\section{The criterion and its notation}

Consider a copper film on a wafer, immersed in a bath that holds dissolved copper in two oxidation states, Cu(I) and Cu(II). The metal and the two ions are linked by the disproportionation reaction
\begin{equation}
2\,\mathrm{Cu^{+}} \rightleftharpoons \mathrm{Cu^{2+}} + \mathrm{Cu(s)} .
\label{eq:rxn}
\end{equation}
Read from left to right, it removes Cu(I) and deposits metal. Read from right to left, it is an etch in which Cu(II) is the oxidant. We call Cu(I) stabilised when it holds more of the dissolved copper than Cu(II) does after this reaction has come to rest.

The temperature $T$, the pressure and the bath volume are fixed. $R$ is the gas constant and $F$ the Faraday constant. Every concentration is divided by the standard concentration $c^\circ=1$~mol/L, so concentrations and equilibrium constants are pure numbers. The bath contains a neutral ligand L at the free concentration $\ell$. For ammonia, $\ell$ counts the $\mathrm{NH_3}$ molecules that are bound neither to copper nor to a proton.

The dissolved copper species are the complexes $\mathrm{CuL}_n^{+}$, with concentrations $x_n$ for $n=0,\dots,N_1$, and $\mathrm{CuL}_n^{2+}$, with concentrations $y_n$ for $n=0,\dots,N_2$. The index $n=0$ denotes the uncomplexed ion, so $x_0=[\mathrm{Cu^+}]$ and $y_0=[\mathrm{Cu^{2+}}]$. The totals and the side-reaction coefficients are defined by
\begin{equation}
C_{\rm I}=\sum_n x_n,\qquad C_{\rm II}=\sum_n y_n,\qquad
a_1=\frac{C_{\rm I}}{x_0},\qquad a_2=\frac{C_{\rm II}}{y_0}.
\label{eq:defs}
\end{equation}
Each coefficient is at least 1, and both equal 1 without ligand. The disproportionation constant $K$ is the equilibrium value of $y_0/x_0^2$ over the metal.

The result to be derived is that, at equilibrium over copper and for $C_{\rm II}>0$,
\begin{equation}
C_{\rm I}=a_1\sqrt{\frac{C_{\rm II}}{a_2K}},
\label{eq:main}
\end{equation}
and that
\begin{equation}
C_{\rm I}>C_{\rm II}\quad\Longleftrightarrow\quad a_1^2>K a_2 C_{\rm II}.
\label{eq:crit}
\end{equation}
With the crossover concentration
\begin{equation}
C^*=\frac{a_1^2}{K a_2},
\label{eq:cstar}
\end{equation}
these statements read $C_{\rm I}^2=C^*C_{\rm II}$ and $C_{\rm II}<C^*$. The first derivation minimises a free energy and uses no rates. The second finds the stationary state of a set of rate equations and uses no free energy.

\section{First derivation: minimum of the Gibbs energy}

\subsection{The function to be minimised}

Take the solution to be ideal and dilute. A solute of concentration $c$ then has the chemical potential $\mu=\mu^\circ+RT\ln c$. Its contribution to the Gibbs energy per unit volume, in units of $RTc^\circ$, is $c\,(\mu^\circ/RT+\ln c-1)$, whose derivative with respect to $c$ is $\mu/RT$.

Let a reservoir hold the ligand at the chemical potential $\mu_{\rm L}=\mu_{\rm L}^\circ+RT\ln\ell$. Forming a complex with $n$ ligands lowers the Gibbs energy of the reservoir by $n\mu_{\rm L}$. We include this in the energy of the complex by defining
\begin{equation}
p_n=\frac{\mu^\circ_{{\rm I},n}-n\mu_{\rm L}}{RT},\qquad
q_n=\frac{\mu^\circ_{{\rm II},n}-n\mu_{\rm L}}{RT},\qquad
u=\frac{\mu_{\rm Cu}}{RT},
\end{equation}
where $\mu_{\rm Cu}$ is the chemical potential of the metal. Let $m$ be the amount of metal per unit bath volume, in units of $c^\circ$. Up to a constant, the Gibbs energy of bath, metal and reservoir is
\begin{equation}
g=\sum_n x_n(p_n+\ln x_n-1)+\sum_n y_n(q_n+\ln y_n-1)+u\,m .
\label{eq:g}
\end{equation}

Two quantities are conserved. The first is the number of copper atoms. The second is the number of electrons that the dissolved copper has given up, one for each Cu(I) and two for each Cu(II), because we admit no external current and no other redox couple:
\begin{equation}
C_{\rm I}+C_{\rm II}+m=M,\qquad C_{\rm I}+2C_{\rm II}=Q .
\label{eq:cons}
\end{equation}
Since $Q$ also measures the charge on the dissolved copper, a bath that starts neutral stays neutral, and $g$ needs no electrostatic term. We take $M>Q>0$. Then $m=M-Q+C_{\rm II}$ is positive for every composition, so the metal cannot run out.

The minimum is found in two stages. First we share each oxidation state among its complexes at fixed totals. Then we vary the totals.

\subsection{Sharing one oxidation state among its complexes}

Define the cumulative formation constants of the Cu(I) complexes by
\begin{equation}
\ln\beta_{{\rm I},n}=-\frac{\mu^\circ_{{\rm I},n}-\mu^\circ_{{\rm I},0}-n\mu^\circ_{\rm L}}{RT},
\label{eq:beta}
\end{equation}
so that $\beta_{{\rm I},0}=1$ and $p_n=p_0-\ln(\beta_{{\rm I},n}\ell^n)$. Introduce the sum $A=\sum_n\beta_{{\rm I},n}\ell^n$ and the weights $w_n=\beta_{{\rm I},n}\ell^n/A$, which add up to 1. Write an arbitrary distribution as $x_n=C_{\rm I}f_n$, with fractions $f_n$ that also add up to 1. Substituting $p_n=p_0-\ln A-\ln w_n$ in the first sum of Eq.~\eqref{eq:g} gives
\begin{equation}
\sum_n x_n(p_n+\ln x_n-1)
=C_{\rm I}\left(p_0+\ln\frac{C_{\rm I}}{A}-1\right)
+C_{\rm I}\sum_n f_n\ln\frac{f_n}{w_n}.
\label{eq:split}
\end{equation}
The first term on the right does not depend on the distribution. For the second, use the inequality $\ln z\ge 1-1/z$, which is strict for every positive $z\ne1$:
\begin{equation}
\sum_n f_n\ln\frac{f_n}{w_n}\ \ge\ \sum_n (f_n-w_n)=0 .
\end{equation}
The minimum therefore lies at $f_n=w_n$, where this term vanishes. In particular $x_0=C_{\rm I}w_0=C_{\rm I}/A$, and comparison with Eq.~\eqref{eq:defs} identifies $A$ with $a_1$. The same argument applies to Cu(II), with $q_n$ in place of $p_n$ and with constants $\beta_{{\rm II},n}$ defined as in Eq.~\eqref{eq:beta}. Thus
\begin{equation}
a_1=\sum_{n=0}^{N_1}\beta_{{\rm I},n}\ell^n,\qquad
a_2=\sum_{n=0}^{N_2}\beta_{{\rm II},n}\ell^n .
\label{eq:a}
\end{equation}
Equation~\eqref{eq:split} now shows what a side-reaction coefficient means. The whole family of Cu(I) complexes behaves as one ideal solute whose standard chemical potential is lower than that of the uncomplexed ion by $RT\ln a_1$. For Cu(II) the lowering is $RT\ln a_2$.

\subsection{Sharing the copper between oxidation states}

After the first stage the Gibbs energy is
\begin{equation}
g=C_{\rm I}\left(p_0+\ln\frac{C_{\rm I}}{a_1}-1\right)
+C_{\rm II}\left(q_0+\ln\frac{C_{\rm II}}{a_2}-1\right)+u\,m .
\label{eq:gred}
\end{equation}
The conservation laws leave one free variable, which we take to be $C_{\rm II}$ in the interval $0<C_{\rm II}<Q/2$. They give $dC_{\rm I}/dC_{\rm II}=-2$ and $dm/dC_{\rm II}=1$, the stoichiometry of reaction~\eqref{eq:rxn}. At fixed $\ell$ the coefficients $a_1$ and $a_2$ are constants, so
\begin{equation}
\frac{dg}{dC_{\rm II}}
=q_0+u-2p_0+\ln\frac{C_{\rm II}}{a_2}-2\ln\frac{C_{\rm I}}{a_1}
=\ln\frac{a_1^2\,C_{\rm II}}{K a_2\,C_{\rm I}^2},
\label{eq:dg}
\end{equation}
where the constant terms have been collected in
\begin{equation}
\ln K=2p_0-q_0-u
=-\frac{\mu^\circ_{{\rm II},0}+\mu_{\rm Cu}-2\mu^\circ_{{\rm I},0}}{RT}.
\label{eq:Kth}
\end{equation}
This $K$ contains no property of the ligand. The last member of Eq.~\eqref{eq:dg} equals $\ln[y_0/(Kx_0^2)]$, so $K$ is the value of $y_0/x_0^2$ where the slope vanishes, as its definition requires.

The slope tends to $-\infty$ as $C_{\rm II}\to0$ and to $+\infty$ as $C_{\rm II}\to Q/2$, where $C_{\rm I}\to0$. In between it rises steadily, because
\begin{equation}
\frac{d^2g}{dC_{\rm II}^2}=\frac{1}{C_{\rm II}}+\frac{4}{C_{\rm I}}>0 .
\end{equation}
There is therefore a single minimum, and both oxidation states are present at it. Setting the slope to zero gives $C_{\rm I}^2=a_1^2C_{\rm II}/(a_2K)$, whose positive root is Eq.~\eqref{eq:main}. Division by $C_{\rm II}^2$ gives
\begin{equation}
\left(\frac{C_{\rm I}}{C_{\rm II}}\right)^2=\frac{a_1^2}{K a_2 C_{\rm II}} .
\end{equation}
A positive ratio and its square exceed 1 together, which proves the criterion~\eqref{eq:crit}.

The square on $a_1$ comes from the two Cu(I) ions that the reaction consumes: complexation raises its standard Gibbs energy by $2RT\ln a_1$ and lowers it by $RT\ln a_2$. A ligand therefore need not prefer Cu(I) in order to favour it. Equal coefficients $a_1=a_2=a$ already multiply $C^*$ by $a$.

\section{Second derivation: stationary state of the rate equations}

\subsection{Ligand exchange}

Now describe the same bath by elementary steps with mass-action rates. Ligands attach and detach one at a time. The net rate of the step from $\mathrm{CuL}_{n-1}^+$ to $\mathrm{CuL}_n^+$ is
\begin{equation}
J_n=\kappa_n^{+}\ell\,x_{n-1}-\kappa_n^{-}x_n ,
\end{equation}
with positive rate constants $\kappa_n^\pm$. Let electron transfer at the metal proceed through the uncomplexed ions. A complex with $n\ge1$ is then made and destroyed by ligand exchange and by nothing else:
\begin{equation}
\frac{dx_n}{dt}=J_n-J_{n+1},\qquad J_{N_1+1}=0 .
\end{equation}
In a stationary state the equation for $n=N_1$ gives $J_{N_1}=0$. The equation for the next lower $n$ then gives $J_{N_1-1}=0$, and so on down the chain. With every $J_n$ zero, each concentration follows from the one before it:
\begin{equation}
x_n=\beta_{{\rm I},n}\ell^n x_0,\qquad
\beta_{{\rm I},n}=\prod_{j=1}^{n}\frac{\kappa_j^+}{\kappa_j^-}.
\label{eq:chain}
\end{equation}
Here the formation constants are products of ratios of rate constants. Summing over $n$ gives $C_{\rm I}=a_1x_0$ with $a_1=\sum_n\beta_{{\rm I},n}\ell^n$. The Cu(II) chain has the same structure and gives $C_{\rm II}=a_2y_0$ with $a_2=\sum_n\beta_{{\rm II},n}\ell^n$.

\subsection{Electron transfer at the metal}

Two one-electron steps take place on the copper surface:
\begin{equation}
\text{step 1: }\ \mathrm{Cu^+}+e^-\rightleftharpoons\mathrm{Cu(s)},\qquad
\text{step 2: }\ \mathrm{Cu^{2+}}+e^-\rightleftharpoons\mathrm{Cu^+}.
\end{equation}
The metal is a conductor, so both steps see the same electrode potential $E$, measured against a fixed reference. Write $\psi=FE/RT$ and count reduction as positive. We take net rates per unit area, divided by $c^\circ$, of the Butler--Volmer form
\begin{equation}
v_1=k_1x_0\,e^{-\alpha_1\psi}-k_{-1}\,e^{(1-\alpha_1)\psi},
\label{eq:v1}
\end{equation}
\begin{equation}
v_2=k_2y_0\,e^{-\alpha_2\psi}-k_{-2}x_0\,e^{(1-\alpha_2)\psi}.
\label{eq:v2}
\end{equation}
The four rate constants are positive and have the dimension of a velocity, and the transfer coefficients $\alpha_1$ and $\alpha_2$ lie between 0 and 1. The dissolution term of step~1 contains no concentration because its reactant is the solid.

Let the bath be well mixed, with metal area $\sigma$ per unit volume. Ligand exchange leaves the totals unchanged, so
\begin{equation}
\frac{dC_{\rm I}}{dt}=\sigma(v_2-v_1),\qquad
\frac{dC_{\rm II}}{dt}=-\sigma v_2 .
\label{eq:bal}
\end{equation}
The film is at open circuit, and we take its surface to store no charge. Every electron consumed by one step must then be released by the other:
\begin{equation}
v_1+v_2=0 .
\label{eq:oc}
\end{equation}
This condition fixes the potential. Together with Eq.~\eqref{eq:bal} it gives $d(C_{\rm I}+2C_{\rm II})/dt=-\sigma(v_1+v_2)=0$, so the conservation of $Q$ follows here from the rate equations.

\subsection{The stationary state}

A stationary $C_{\rm II}$ requires $v_2=0$, and Eq.~\eqref{eq:oc} then requires $v_1=0$. By Eqs.~\eqref{eq:v1} and \eqref{eq:v2}, the two rates vanish at the potentials
\begin{equation}
\psi_1=\ln\frac{k_1x_0}{k_{-1}},\qquad
\psi_2=\ln\frac{k_2y_0}{k_{-2}x_0},
\label{eq:psi}
\end{equation}
respectively. The transfer coefficients have dropped out. Since the metal has one potential, $\psi_1$ must equal $\psi_2$, which gives
\begin{equation}
\frac{y_0}{x_0^2}=\frac{k_1k_{-2}}{k_{-1}k_2}=K .
\label{eq:Kkin}
\end{equation}
The stationary ratio $y_0/x_0^2$ is thus a constant, fixed by the four rate constants. Inserting $x_0=C_{\rm I}/a_1$ and $y_0=C_{\rm II}/a_2$ yields
\begin{equation}
C_{\rm I}=a_1x_0=a_1\sqrt{\frac{y_0}{K}}=a_1\sqrt{\frac{C_{\rm II}}{a_2K}},
\end{equation}
which is Eq.~\eqref{eq:main}. The right side exceeds $C_{\rm II}$ when $a_1>\sqrt{Ka_2C_{\rm II}}$, and it does not otherwise. Squaring this inequality between positive numbers gives the criterion~\eqref{eq:crit}.

\subsection{The bath moves towards this state}

To follow the approach, add the premise that ligand exchange is fast enough to maintain Eq.~\eqref{eq:chain}, and its Cu(II) counterpart, at every instant. For any composition, Eq.~\eqref{eq:psi} then gives
\begin{equation}
\psi_2-\psi_1=\ln\frac{y_0}{Kx_0^2}=\ln\frac{C^*C_{\rm II}}{C_{\rm I}^2}.
\label{eq:drive}
\end{equation}
Both $v_1$ and $v_2$ decrease as $\psi$ rises, so their sum has a single zero, which lies between $\psi_1$ and $\psi_2$. If $C_{\rm I}^2<C^*C_{\rm II}$, the order is $\psi_1<\psi<\psi_2$. Then $v_1<0$ and $v_2>0$: metal dissolves and Cu(II) is reduced, which is etching. If $C_{\rm I}^2>C^*C_{\rm II}$, both signs reverse and Cu(I) disproportionates.

At fixed $Q$, the right side of Eq.~\eqref{eq:drive} increases with $C_{\rm II}$, and $dC_{\rm II}/dt$ has the opposite sign to it. Hence $C_{\rm II}$ moves monotonically to its stationary value from either side.

For equal transfer coefficients $\alpha_1=\alpha_2=\alpha$, Eq.~\eqref{eq:oc} can be solved in closed form:
\begin{equation}
e^{\psi}=\frac{k_1x_0+k_2y_0}{k_{-1}+k_{-2}x_0},\qquad
v_2=e^{-\alpha\psi}\,\frac{k_{-1}k_2\,(y_0-Kx_0^2)}{k_{-1}+k_{-2}x_0}.
\end{equation}
The rate of metal loss, $-v_1=v_2$, is a positive factor times the departure $y_0-Kx_0^2$ from equilibrium.

\subsection{The criterion in volts}

Define the standard potentials $E_1^\circ=(RT/F)\ln(k_1/k_{-1})$ and $E_2^\circ=(RT/F)\ln(k_2/k_{-2})$. Equation~\eqref{eq:Kkin} becomes $E_1^\circ-E_2^\circ=(RT/F)\ln K$. The formal potentials are the zero-rate potentials at $C_{\rm I}=C_{\rm II}=1$, and Eq.~\eqref{eq:psi} gives them as
\begin{equation}
E_1'=E_1^\circ-\frac{RT}{F}\ln a_1,\qquad
E_2'=E_2^\circ+\frac{RT}{F}\ln\frac{a_1}{a_2}.
\end{equation}
Their difference is
\begin{equation}
E_1'-E_2'=-\frac{RT}{F}\ln C^* .
\label{eq:gap}
\end{equation}
A ligand that raises $C^*$ from below 1 to above 1 therefore reverses the order of the two formal potentials.

\section{What each route assumes}

\subsection{Premises common to both}

Both routes take a uniform bath in contact with copper metal, with no external current and no redox couple other than those of copper. Both take the list of species to be complete: the metal is the sole solid, and each dissolved complex holds one copper atom. The last premise makes $x_n$ proportional to $x_0$ and $y_n$ proportional to $y_0$. It is the reason why $a_1$ and $a_2$ depend on $\ell$ and not on the copper concentrations.

Both routes also treat the free ligand concentration as prescribed. A closed bath at rest is unchanged by contact with a reservoir of the same $\ell$, so the result holds for it as well, with $\ell$ determined by the ligand balance
\begin{equation}
L_{\rm T}=\ell+\bar n_1C_{\rm I}+\bar n_2C_{\rm II},\qquad
\bar n_i=\frac{d\ln a_i}{d\ln\ell}.
\label{eq:lig}
\end{equation}
Here $L_{\rm T}$ counts free and copper-bound ligand and excludes any protonated form. Differentiating Eq.~\eqref{eq:a} gives $\bar n_1=\sum_n n\,w_n$, so $\bar n_1$ is the mean number of ligands on Cu(I), and likewise $\bar n_2$ on Cu(II).

\subsection{Premises of the Gibbs-energy route}

The first route assumes that the system reaches the minimum of its Gibbs energy and that the solutes are ideal. Activity coefficients that are constant can be absorbed in the standard chemical potentials; they change the values of $K$ and the $\beta$'s and leave every step intact. The route assumes no mechanism and introduces no electrode potential. Its conclusion therefore holds for any reaction path among the listed species, and it contains no time scale.

It also assigns a single chemical potential to the metal. If that potential is raised by $\Delta\mu$, Eq.~\eqref{eq:Kth} multiplies $K$ by $e^{-\Delta\mu/RT}$. At given $C_{\rm II}$ and $\ell$, the equilibrium $C_{\rm I}$ then rises by the factor $e^{\Delta\mu/2RT}$.

\subsection{Premises of the kinetic route}

The second route assumes a mechanism: stepwise ligand exchange and two one-electron transfers, with rate constants that do not depend on composition. It takes the concentrations at the surface to equal those in the bulk, and the metal to be at one potential. Fast ligand exchange is needed for the argument about the approach to rest, but was not used to locate the stationary state.

Electron transfer was confined to the uncomplexed ions. Suppose that $\mathrm{CuL}_n^+$ can also discharge directly, at the net rate $kx_ne^{-\alpha\psi}-k'\ell^ne^{(1-\alpha)\psi}$. With Eq.~\eqref{eq:chain}, this rate vanishes at $\psi_1$ provided that
\begin{equation}
\frac{k\,\beta_{{\rm I},n}}{k'}=\frac{k_1}{k_{-1}} .
\end{equation}
This is the condition of detailed balance around the cycle formed by the two discharge paths. When it holds, the added path leaves the stationary state unchanged. The kinetic route must take such a condition as a further premise, whereas the first route has it built in through the single chemical potential of each species.

In return, the rate equations extend to a bath with an added oxidant. Keep ligand exchange fast, and let the oxidant convert Cu(I) to Cu(II) in solution at a rate $r>0$ without reacting at the metal. Equations~\eqref{eq:bal} and \eqref{eq:oc} then give
\begin{equation}
\frac{dC_{\rm I}}{dt}=2\sigma v_2-r,\qquad
\frac{dC_{\rm II}}{dt}=-\sigma v_2+r .
\end{equation}
Whenever $C_{\rm I}$ is steady, $v_2=r/(2\sigma)$ is positive, so $\psi_2>\psi_1$ and Eq.~\eqref{eq:drive} requires $C_{\rm I}^2<C^*C_{\rm II}$. In such a bath metal keeps dissolving, and Eq.~\eqref{eq:main} is an upper bound on the steady Cu(I) concentration.

The two routes describe the same bath when the rate-constant ratios in Eqs.~\eqref{eq:chain} and \eqref{eq:Kkin} equal the thermodynamic constants in Eqs.~\eqref{eq:beta} and \eqref{eq:Kth}. The slope $dg/dC_{\rm II}$ of Eq.~\eqref{eq:dg} then equals the potential gap $\psi_2-\psi_1$ of Eq.~\eqref{eq:drive}, so the kinetic motion runs downhill in $g$.

\section{A model alkaline ammonia etchant}

\subsection{Parameters and equilibrium composition}

Take a bath at $300$~K with free ammonia at $2$~mol/L. It starts with Cu(II) at $C_0=0.25$ and no Cu(I), so $Q=2C_0=0.500$. It is sealed against oxidants and placed over excess copper.

The model treats the solution as ideal and has the assumed coordination limits $N_1=2$ and $N_2=4$, with no hydroxide or anion complexes. Its constants are assumed round values: $\log_{10}K=6$; $\log_{10}\beta_{{\rm I},n}=6$ and $11$ for $n=1,2$; and $\log_{10}\beta_{{\rm II},n}=4$, $7.5$, $10.5$ and $13$ for $n=1,\dots,4$. All the numbers that follow are results of this model.

Inserting $C_{\rm II}=C_{\rm I}^2/C^*$ in the conservation law for $Q$ gives a quadratic equation with the positive root
\begin{equation}
C_{\rm I}=\frac{2Q}{1+\sqrt{1+8Q/C^*}},\qquad
C_{\rm II}=\frac{Q-C_{\rm I}}{2}.
\label{eq:sol}
\end{equation}
At fixed $C^*$ both totals increase with $Q$, and they are equal when each is $C^*$, that is, at $Q=3C^*$. In terms of the initial charge of the bath, the criterion is therefore $C^*>Q/3$.

Equations~\eqref{eq:a}, \eqref{eq:cstar} and \eqref{eq:sol} give the following compositions at fixed $Q$. The last row is the etchant.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\ell$ & $\log_{10}a_1$ & $\log_{10}a_2$ & $\log_{10}C^*$ & $C_{\rm I}$ & $C_{\rm II}$\\
\hline
$0$ & $0$ & $0$ & $-6.00$ & $5.00 \times 10^{-4}$ & $0.250$\\
$0.00001$ & $1.32$ & $0.04$ & $-3.40$ & $0.00990$ & $0.245$\\
$0.0001$ & $3.04$ & $0.37$ & $-0.29$ & $0.253$ & $0.124$\\
$0.001$ & $5.00$ & $1.93$ & $2.08$ & $0.496$ & $0.00203$\\
$2$ & $11.60$ & $14.20$ & $3.00$ & $0.4995$ & $2.50 \times 10^{-4}$\\
\hline
\end{tabular}
\end{center}

Without ammonia the criterion fails, and the equilibrium ratio $C_{\rm I}/C_{\rm II}$ is $0.0020$. In the etchant it is met, with $C^*=998$ and a ratio of $2000$. This happens although $a_2$ is larger than $a_1$, because the criterion compares $a_2$ with the square of $a_1$.

The two totals are equal at $\ell=6.97 \times 10^{-5}$. By Eq.~\eqref{eq:lig}, that small free concentration corresponds to $L_{\rm T}=0.405$, since most of the ammonia is then bound to copper. The coefficients $a_1$ and $a_2$ must therefore be evaluated with $\ell$ and not with $L_{\rm T}$.

\subsection{Sensitivity to the ammonia concentration}

Differentiating Eq.~\eqref{eq:cstar} gives
\begin{equation}
\frac{d\ln C^*}{d\ln\ell}=2\bar n_1-\bar n_2 .
\end{equation}
More ligand favours Cu(I) as long as two Cu(I) ions bind more ligands than one Cu(II) ion does. In the etchant $\bar n_1=2.000$ and $\bar n_2=3.998$, and the slope is $0.0016$. The highest complexes dominate both oxidation states, so the net etch reaction is
\begin{equation}
\mathrm{Cu(NH_3)_4^{2+}}+\mathrm{Cu(s)}\rightleftharpoons 2\,\mathrm{Cu(NH_3)_2^{+}},
\end{equation}
which neither consumes nor releases ammonia. Accordingly $C^*$ tends to a plateau,
\begin{equation}
\lim_{\ell\to\infty}C^*=\frac{\beta_{{\rm I},2}^2}{K\beta_{{\rm II},4}}=1000,
\end{equation}
and the etchant is within one percent of it. If the ammonia is specified instead as a total of $2$~mol/L in a closed bath, Eq.~\eqref{eq:lig} gives $\ell=1.00$ and $C^*=997$, which also lies within one percent of the plateau.

How much free ammonia does it take to stabilise Cu(I)? The plot follows the equilibrium totals and the crossover concentration of the model against $\ell$ at fixed $Q=0.500$: all three curves meet at $\ell=6.97 \times 10^{-5}$, where each equals $Q/3$, and beyond this point $C_{\rm II}<C^*$ and Cu(I) holds most of the dissolved copper. With more ammonia $C^*$ levels off at 1000, so $C_{\rm II}$ stops falling and settles near 2.50 × 10⁻⁴.

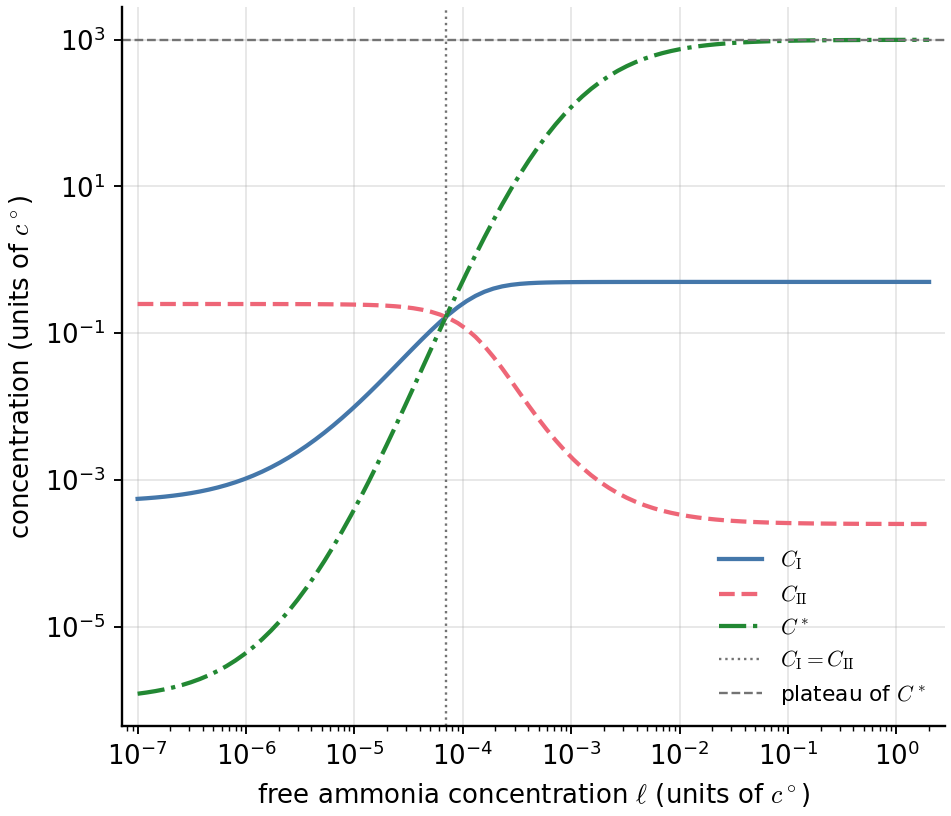

\subsection{Copper removed from the film}

The amount of metal dissolved per unit volume on the way to equilibrium is $C_{\rm I}+C_{\rm II}-C_0=C_{\rm I}/2$. It is $2.50 \times 10^{-4}$~mol/L without ammonia and $0.2498$~mol/L in the etchant, where $99.9$ percent of the initial Cu(II) is used up. If the free ammonia of the spent etchant is then taken to zero at fixed $Q$ and volume, the equilibrium returns to the first row of the table. Cu(I) disproportionates, and $0.2495$~mol of copper per litre of bath comes out of solution as metal.